The −1/r tail of the exchange potential: comments for the margin

1. At "consider a finite system": the premises

Hartree atomic units are used (ħ = mₑ = e = 4πε₀ = 1), so lengths are in bohr. N nonrelativistic electrons move in the field of fixed nuclei, or of a model core, of total charge Z. With r measured from a point inside the system, v_ext = −Z/r + O(1/r²). Exchange couples equal spins, so one spin is treated at a time: n(r) is the density of that spin, and sums over i and j run over its occupied orbitals. These are real and orthonormal and solve the Kohn–Sham equation

ĥφ_i = ε_i φ_i,  ĥ = −½∇² + v_s,  v_s = v_ext + v_J + v_x + v_c.  (1)

Here v_J is the Hartree potential of all N electrons, and v_x and v_c are the exchange and correlation potentials. Three premises are made.

P1. v_x and v_c tend to constants at infinity, and these are set to zero. Then v_s is taken to have the form −Q/r + O(1/r²), with Q to be found.

P2. The highest occupied orbital, labelled H, is bound (ε_H < 0) and nondegenerate within its spin.

P3. The decaying functions met below have tails A(Ω) r^β e^(−κr) [1 + O(1/r)], where Ω is the direction, and these tails may be differentiated twice. For φ_H the factor A(Ω) has no zero.

2. At "the highest occupied orbital dominates": why it does

Direct differentiation gives

∇²(r^β e^(−κr)) = [κ² − 2κ(β + 1)/r + β(β + 1)/r²] r^β e^(−κr).

The angular part of the Laplacian and the remainder of v_s first enter at relative order 1/r². The terms of order 1 and 1/r in (1) therefore require −κ²/2 = ε and κ(β + 1) = Q:

κ_i = √(−2ε_i),  β_i = Q/κ_i − 1.  (2)

The eigenvalue sets the exponential, and the Coulomb tail sets the power. Every lower orbital has κ_i > κ_H, so φ_i/φ_H is bounded by a power of r times e^(−(κ_i − κ_H)r). Such a quantity will be called exponentially small. The division by φ_H is allowed in every direction by P3. It follows that n/φ_H² → 1.

3. At "the hole holds one electron": the sum rule

Define the Coulomb potential of an orbital product and the Fock exchange energy of the chosen spin:

W_ij(r) = ∫ φ_i(r′)φ_j(r′)/|r − r′| d³r′,

E_x = −½ Σ_ij ∫ φ_i(r)φ_j(r) W_ij(r) d³r.  (3)

Put c_i(r) = φ_i(r)/√n(r), so that Σ_i c_i² = 1. The exchange hole around an electron at r is

n_x(r, r′) = −[Σ_i c_i(r) φ_i(r′)]².  (4)

Expanding the square shows that (3) equals ½ ∫ n v_hole d³r, where

v_hole(r) = ∫ n_x(r, r′)/|r − r′| d³r′ = −Σ_ij c_i c_j W_ij.

On integration of (4) over r′, orthonormality removes the cross terms and leaves −Σ_i c_i² = −1. The hole is minus the density of one normalised orbital, wherever the electron is.

4. At "the hole stays behind": more than the sum rule

The sum rule fixes the content of the hole, and comment 2 fixes its position. As r → ∞, c_H² → 1 and the other c_i vanish, so

n_x(r, r′) → −φ_H(r′)².

This limit does not depend on r. The electron leaves, and its hole remains on the molecule.

The products φ_iφ_j are exponentially localised, so the multipole expansion of 1/|r − r′| gives the large-r behaviour of W_ij. Its monopole is the overlap integral:

W_ij = δ_ij/r + O(1/r²).  (5)

Hence v_hole → −1/r. The exchange energy per electron, taken as ½v_hole, tends to −1/(2r).

5. At "the exchange potential": a derivative has to be taken

The potential is defined by δE_x = ∫ v_x δn d³r. The hole changes when the density changes, so the tail of v_x needs an argument beyond that for v_hole. Each term of (3) contains four orbital factors, and varying them gives

δE_x = 2 Σ_i ⟨δφ_i|K|φ_i⟩,  Kφ_i = −Σ_j φ_j W_ij,

where K is the Fock exchange operator. Since δn = 2 Σ_i φ_i δφ_i, the definition of v_x becomes

Σ_i ⟨δφ_i|D|φ_i⟩ = 0,  D = v_x − K.

The admissible variations are those produced by a change δv of the local potential. Mixing the occupied orbitals among themselves is an orthogonal transformation, which changes neither n nor E_x. What remains is the first-order admixture of the unoccupied states a, continuum included:

δφ_i = Σ_a φ_a ⟨a|δv|i⟩/(ε_i − ε_a).

Insertion gives ∫ δv Σ_i φ_i ψ_i d³r = 0 for every δv. With D_ai = ⟨a|D|i⟩, this means

Σ_i φ_i ψ_i = 0,  ψ_i = Σ_a φ_a D_ai/(ε_i − ε_a).  (6)

This is the optimised effective potential equation. Applying ĥ − ε_i to ψ_i cancels the denominators and leaves −Σ_a φ_a D_ai. By completeness the sum over unoccupied states is the sum over all states minus that over the occupied ones, so

(ĥ − ε_i)ψ_i = −v_x φ_i − Σ_j φ_j W_ij + Σ_j φ_j D_ji.  (7)

6. At "v_x → −1/r": the missing step

Set i = H in (7), divide by φ_H and solve for v_x:

v_x = −W_HH + D_HH − Σ_(j≠H) (φ_j/φ_H)(W_Hj − D_jH) − [(ĥ − ε_H)ψ_H]/φ_H.  (8)

The sum is exponentially small by comment 2. For the last term, look first at ψ_i with i ≠ H. The right side of (7) is bounded by a power of r times e^(−κ_H r). On a tail with this exponent, ĥ − ε_i acts in leading order as the nonzero number ε_H − ε_i, and the decaying homogeneous solution falls faster, with exponent κ_i. So ψ_i is also bounded by a power times e^(−κ_H r). Now (6) gives

ψ_H = −Σ_(i≠H) (φ_i/φ_H) ψ_i,

which makes ψ_H/φ_H exponentially small. Differentiation preserves the exponent by P3, so the last term of (8) is exponentially small as well.

Thus v_x tends to the constant D_HH, and P1 requires D_HH = 0. With (5),

v_x(r) = −W_HH(r) + exponentially small terms = −1/r + O(1/r²).  (9)

If the spin has a single occupied orbital, (6) gives ψ_H = 0, and then v_x = −W_HH at every r.

7. At "Z − N + 1": who is counted

The Hartree potential contains all N electrons and tends to N/r. Equation (9) takes one of them out. With correlation omitted,

v_s → (−Z + N − 1)/r = −(Z − N + 1)/r.  (10)

The distant electron sees the ion it leaves behind. For a neutral molecule Q = 1.

The condition D_HH = 0 says that v_x and K have the same expectation value in φ_H. With correlation omitted, therefore,

ε_H = ⟨H| −½∇² + v_ext + v_J + K |H⟩.

The self-interaction cancels between v_J and K. What is left is the one-electron energy of φ_H plus its Coulomb and exchange interaction with the other electrons. So at this level −ε_H is the energy needed to remove that electron with all other orbitals frozen.

8. At "ε_H = −I": a second argument is needed

To reach the ionisation energy I of the interacting system, let v_c be included, so that (1) reproduces the density of the interacting ground state Ψ, of energy E. Let Ψ_μ be the eigenstates of the ion, with energies E_μ, and put I_μ = E_μ − E. Define

f_μ(r) = √N ∫ Ψ_μ*(x₂, …, x_N) Ψ(x, x₂, …, x_N) dx₂ … dx_N,

where each x stands for position and spin, and the first is r with the chosen spin. Completeness of the ion states gives n = Σ_μ |f_μ|². Projecting the Schrödinger equation on Ψ_μ gives

(−½∇² + v_ext) f_μ + Σ_μ′ V_μμ′ f_μ′ = −I_μ f_μ.

V_μμ′(r) is the matrix element, between ion states, of the repulsion between an electron at r and the other N − 1. As in (5), it equals (N − 1)δ_μμ′/r + O(1/r²).

Assume that this expansion may be used term by term, and that the lowest ion state reached, μ = 0, is isolated, nondegenerate for the given spin, and has an amplitude f₀ that obeys P3 with nonzero A. Write I = I₀. Any higher amplitude either decays with its own larger exponent or is driven by V_μ0 f₀, and is then smaller than f₀ by a factor of order 1/r² or less. Hence n/|f₀|² → 1. Through order 1/r, f₀ obeys a one-electron equation with energy −I and charge Z − N + 1, so (2) gives

n ∝ r^(2β) e^(−2κr),  κ = √(2I),  β = (Z − N + 1)/κ − 1.

The same density has the tail of φ_H². Equating the exponentials, and then the powers, gives

ε_H = −I,  Q = Z − N + 1.  (11)

Exchange already supplies this Q, by (9). So v_c has no 1/r term, and (10) holds with correlation included.

9. At "LDA decays exponentially": where the charge is lost

The local density approximation (LDA) uses Dirac's uniform-gas exchange energy, which for one spin is

E_x^LDA = −(3/4)(6/π)^(1/3) ∫ n^(4/3) d³r.

Its derivative is

v_x^LDA = −(6n/π)^(1/3) = −k_F/π,  k_F = (6π²n)^(1/3).  (12)

The uniform-gas hole obeys the same sum rule, since plane waves are orthonormal too. But it is centred on the electron, and its extent scales as 1/k_F, which grows exponentially in the tail. The property lost is that of comment 4. Inserting n ∝ φ_H² in (12) gives

v_x^LDA ∝ −r^(2β_H/3) e^(−2κ_H r/3).

This contributes nothing to Q. Neither does a local correlation potential that vanishes as a positive power of the density. So in the LDA Q = Z − N, which is zero for a neutral molecule.

10. At "no Rydberg series": counting the levels

First let Q > 0. Take a spherical trial function u(r)/(√(4π) r), with u = √(2/L) sin[π(r − L)/L] for L < r < 2L and zero elsewhere. Its kinetic energy is π²/(2L²). Since −Q/r ≤ −Q/(2L) in this shell,

⟨ĥ⟩ ≤ −Q/(2L) + O(1/L²),

which is negative for large L. The shells starting at L, 2L, 4L, … do not overlap, so their trial functions are orthogonal and ĥ does not couple them. By the min–max principle there are infinitely many bound levels. They accumulate at zero, where the continuum begins. The orbital gaps ε_a − ε_H therefore converge to −ε_H, which is I by (11).

Now take the LDA for a neutral molecule whose nuclei and density have an inversion centre. The electrostatic potential has neither monopole nor dipole, so v_s = O(1/r³). The Cwikel–Lieb–Rozenblum theorem bounds the number of bound states in three dimensions by a constant times ∫ |v_s|^(3/2) d³r, taken where v_s < 0. Near a nucleus the integrand grows as the inverse 3/2 power of the distance, and far away it is O(r^(−9/2)). Both are integrable. The number of levels is finite, so there is no Rydberg series.

11. At "Rydberg thresholds of N₂": a model in numbers

Model the outer shell of a neutral, closed-shell process-gas molecule of the N₂ kind by two electrons of opposite spin in one spherical orbital, with correlation omitted. The threshold −ε_H = I is an assumed parameter, I = 15 eV, and all results below are the model's. Put κ = √(2I) = 1.050 and ν = 1/κ = 0.9524. Let the orbital have the form of the tail (2), with Q = 1, at every r:

φ_H = B r^(ν−1) e^(−κr),  B² = (2κ)^(2ν+1)/[4πΓ(2ν + 1)].

By the derivative in comment 2, it solves (1) with

v_s = −1/r + ν(ν − 1)/(2r²).

Splitting the Coulomb integral into the charge inside and outside r gives, with the lower and upper incomplete gamma functions,

W(r) ≡ W_HH = [γ(2ν + 1, 2κr)/r + 2κ Γ(2ν, 2κr)]/Γ(2ν + 1).

Here v_J = 2W and v_x = −W. The model core is defined as v_ext = v_s − W, which makes φ_H self-consistent. It tends to −2/r, so the model is neutral. On the same density, (12) gives

v_x^LDA = −C r^p e^(−2κr/3),  C = (6B²/π)^(1/3),  p = 2(ν − 1)/3.

The product −r v is the charge that each exchange potential represents:

r = 1 bohr: Fock 0.7619, LDA 0.444
r = 3 bohr: Fock 0.9932, LDA 0.317
r = 6 bohr: Fock 1.000, LDA 0.0760
r = 12 bohr: Fock 1.000, LDA 0.00223

The charge −rv is plotted against r for both exchange potentials, on the same model density with I = 15 eV. The Fock curve rises to one, the content of the hole left on the molecule, and has reached 0.993 by r = 3 bohr. The LDA curve peaks below one half, near r = 1.4 bohr, and then decays exponentially, so it contributes nothing to Q.

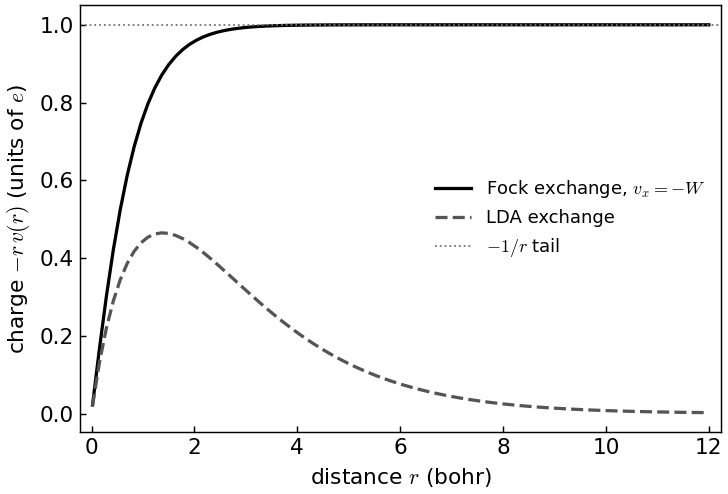

For angular momentum l, the 1/r² term of v_s joins the centrifugal barrier through λ(λ + 1) = l(l + 1) + ν(ν − 1). The root λ > −½ is taken, and the radial function u = rφ is required to start as r^(λ+1). For l = 0, λ = ν − 1. Inserting u = r^(λ+1) e^(−qr) Σ_t g_t r^t with ε = −q²/2 gives

(t + 1)(t + 2λ + 2) g_(t+1) = 2[q(t + λ + 1) − 1] g_t.

The function is normalisable when the series ends, at t = k, which requires q = 1/(k + λ + 1). With the label m = k + l + 1, the orbital gaps are

ε − ε_H = I − 1/[2(m − l + λ)²].

m = 2: s level 11.43 eV, p level 11.55 eV
m = 3: s level 13.44 eV, p level 13.47 eV
m = 4: s level 14.13 eV, p level 14.14 eV
m = 5: s level 14.45 eV, p level 14.45 eV

Both series converge to 15 eV.

Now replace v_x by v_x^LDA, keeping the core and the density fixed. The barrier is unchanged, and −1/r is replaced by

U(r) = −1/r + W(r) − C r^p e^(−2κr/3).

U is negative, because W ≤ 1/r, and it decays exponentially. By Bargmann's bound, a radial equation with λ > −½ has at most M/(2λ + 1) bound levels, where M = 2∫₀^∞ r|U| dr. A unit shell of charge at radius s contributes 2∫₀^s r(1/r − 1/s) dr = s to M. The first two terms of U therefore give the mean radius of φ_H, and the third gives a gamma integral:

M = (2ν + 1)/(2κ) + 2C Γ(2 + p) [3/(2κ)]^(2+p) = 4.94.

For l = 0, 1 and 2 the bounds are 5.46, 1.67 and 0.993. The LDA potential thus holds at most five s levels, at most one p level, and none with l ≥ 2.

Its lowest level follows from Rayleigh–Ritz diagonalisation in the functions u = r^ν e^(−αr), with α = 6κ(2/3)^t and t = 0, …, 9. The result is -7.14 eV; omitting the first and last function gives -7.14 eV. The LDA continuum thus begins 7.14 eV above the occupied level, at 48 percent of the model's threshold. This is below the first Rydberg gap of 11.43 eV, so every gap of both series falls in the continuum of the LDA potential.